\section*{Extraction time for O$^-$ in a pulsed oxygen afterglow}

\subsection*{Model and conventions}

The power is switched off at $t=0$. Densities are volume averages, and $n_{e0}$ and $n_{-0}$ are the electron and O$^-$ densities at $t=0$. All rates below are positive constants with the dimension of inverse time.

\begin{itemize}
\item Attachment, $\mathrm{e + O_2 \to O^- + O}$: rate $a$ per electron. Each event removes one electron and makes one O$^-$.
\item Electron loss to the walls: rate $w$ per electron.
\item O$^-$ loss: rate $c$ per ion. It returns no electrons to the plasma.
\item No electrons are produced after $t=0$.
\end{itemize}

The ion balance is
\begin{equation}
\frac{dn_-}{dt}=a\,n_e-c\,n_- .
\label{eq:ion}
\end{equation}
The optimal extraction time is defined as the instant at which $n_-$ is largest. Extraction starts at that instant, so it does not enter Eq.~\eqref{eq:ion} beforehand.

Assumed parameters of the model: $a=$ 20000 s$^{-1}$, $w=$ 60000 s$^{-1}$, $c=$ 2000 s$^{-1}$ and $n_{-0}/n_{e0}=$ 0.2.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong and so is its answer.} Electrons disappear by attachment, so
\begin{equation}
\frac{dn_e}{dt}=-a\,n_e,\qquad n_e=n_{e0}e^{-at}.
\label{eq:bad}
\end{equation}
Inserting this in Eq.~\eqref{eq:ion} and integrating, with $a>c$, gives
\begin{equation}
n_-=n_{-0}e^{-ct}+\frac{a\,n_{e0}}{a-c}\left(e^{-ct}-e^{-at}\right).
\end{equation}
Setting the derivative to zero gives
\begin{equation}
t_{\mathrm{wrong}}=\frac{1}{a-c}\ln\frac{a^2 n_{e0}}{c\left[a\,n_{e0}+(a-c)\,n_{-0}\right]} .
\label{eq:twrong}
\end{equation}
With the assumed parameters, $t_{\mathrm{wrong}}=$ 119 $\mu$s. The predicted peak density is 0.931 $n_{e0}$.

\subsection*{Symptom}

Count the electrons lost. Attachment and the walls together remove $(a+w)n_e$ per unit volume and time. With $n_e$ from Eq.~\eqref{eq:bad}, the total removed is
\begin{equation}
\int_0^\infty (a+w)\,n_{e0}e^{-at}\,dt=\left(1+\frac{w}{a}\right)n_{e0}.
\end{equation}
For the assumed rates this is 4.0 $n_{e0}$. More electrons are lost than were present at $t=0$, although none are produced afterwards.

\subsection*{Faulty line}

The fault is Eq.~\eqref{eq:bad}. The rate $a$ belongs in the O$^-$ source of Eq.~\eqref{eq:ion}, but the electron density decays through both channels, at the total rate
\begin{equation}
b=a+w .
\end{equation}

\subsection*{Mended derivation}

The electron balance is
\begin{equation}
\frac{dn_e}{dt}=-b\,n_e,\qquad n_e=n_{e0}e^{-bt}.
\label{eq:good}
\end{equation}
The electron count now closes: $\int_0^\infty b\,n_e\,dt=n_{e0}$.

Multiply Eq.~\eqref{eq:ion} by $e^{ct}$ and integrate from $0$ to $t$:
\begin{equation}
n_-e^{ct}=n_{-0}+a\,n_{e0}\int_0^t e^{-(b-c)s}\,ds .
\end{equation}
For $b>c$ this gives
\begin{equation}
n_-=n_{-0}e^{-ct}+\frac{a\,n_{e0}}{b-c}\left(e^{-ct}-e^{-bt}\right).
\label{eq:nm}
\end{equation}
Differentiate and multiply by $e^{ct}$:
\begin{equation}
e^{ct}\frac{dn_-}{dt}=\frac{a b\,n_{e0}\,e^{-(b-c)t}-c\left[a\,n_{e0}+(b-c)\,n_{-0}\right]}{b-c}.
\label{eq:slope}
\end{equation}
The right side falls steadily with $t$. It starts at $a\,n_{e0}-c\,n_{-0}$ and tends to a negative value. If
\begin{equation}
b>c,\qquad a\,n_{e0}>c\,n_{-0},
\end{equation}
it therefore changes sign once, from positive to negative, and $n_-$ has a single maximum at $t>0$. Setting the numerator to zero gives
\begin{equation}
t_*=\frac{1}{b-c}\ln\frac{a b\,n_{e0}}{c\left[a\,n_{e0}+(b-c)\,n_{-0}\right]} .
\label{eq:tstar}
\end{equation}
The initial ions enter with a plus sign: a larger $n_{-0}$ raises the loss term and makes the peak earlier.

At the peak $dn_-/dt=0$, so Eq.~\eqref{eq:ion} gives the peak density
\begin{equation}
n_-(t_*)=\frac{a}{c}\,n_{e0}e^{-bt_*}.
\end{equation}
For $w=0$ one has $b=a$, and Eq.~\eqref{eq:tstar} reduces to Eq.~\eqref{eq:twrong}.

\subsection*{Size of the error}

The assumed parameters satisfy both conditions for a peak. They give:

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended \\
\hline
electron decay rate (s$^{-1}$) & 20000 & 80000 \\
extraction time ($\mu$s) & 119 & 39.9 \\
predicted peak $n_-/n_{e0}$ & 0.931 & 0.411 \\
\end{tabular}
\end{center}

\begin{itemize}
\item The wrong time is too late by 78.8 $\mu$s, a factor of 2.98.
\item The wrong peak density is too high by a factor of 2.26.
\item At $t_{\mathrm{wrong}}$, Eq.~\eqref{eq:nm} gives $n_-=$ 0.360 $n_{e0}$. Extracting then forfeits 12.4 \% of the O$^-$ density available at $t_*$.
\end{itemize}

These figures belong to the model with its assumed rates.

The plot below shows $n_-/n_{e0}$ against time from the wrong and the mended derivation, for $a=$ 20000 s$^{-1}$, $w=$ 60000 s$^{-1}$, $c=$ 2000 s$^{-1}$ and $n_{-0}/n_{e0}=$ 0.2. Both curves start with the same value and slope, but the mended one peaks earlier and lower. At $t_{\mathrm{wrong}}$, where the wrong curve peaks, the mended density is already falling.

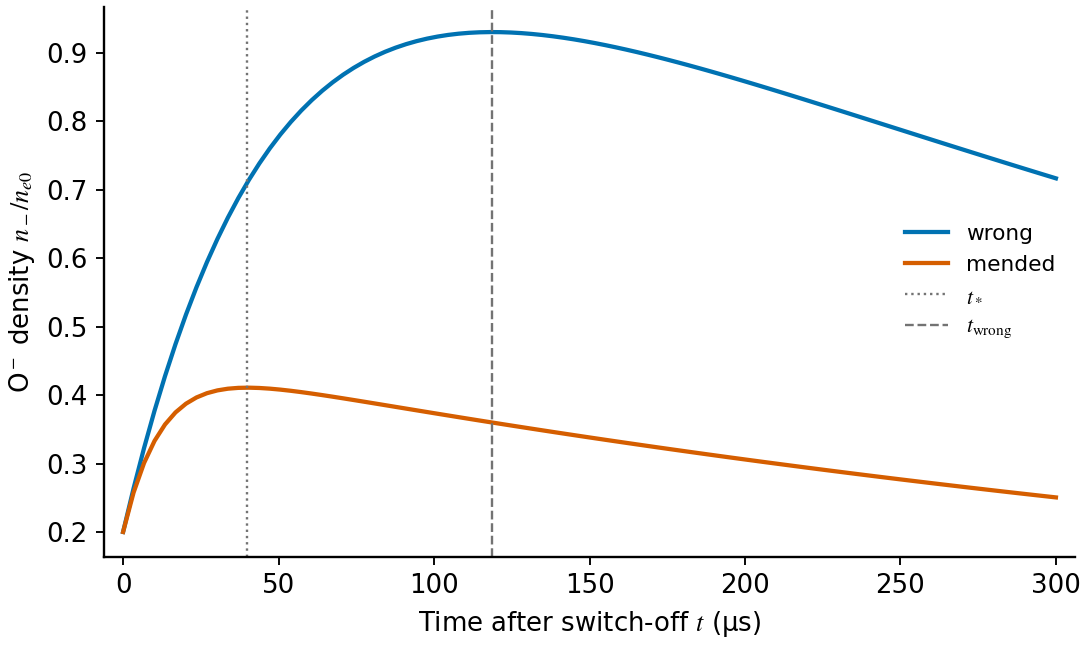

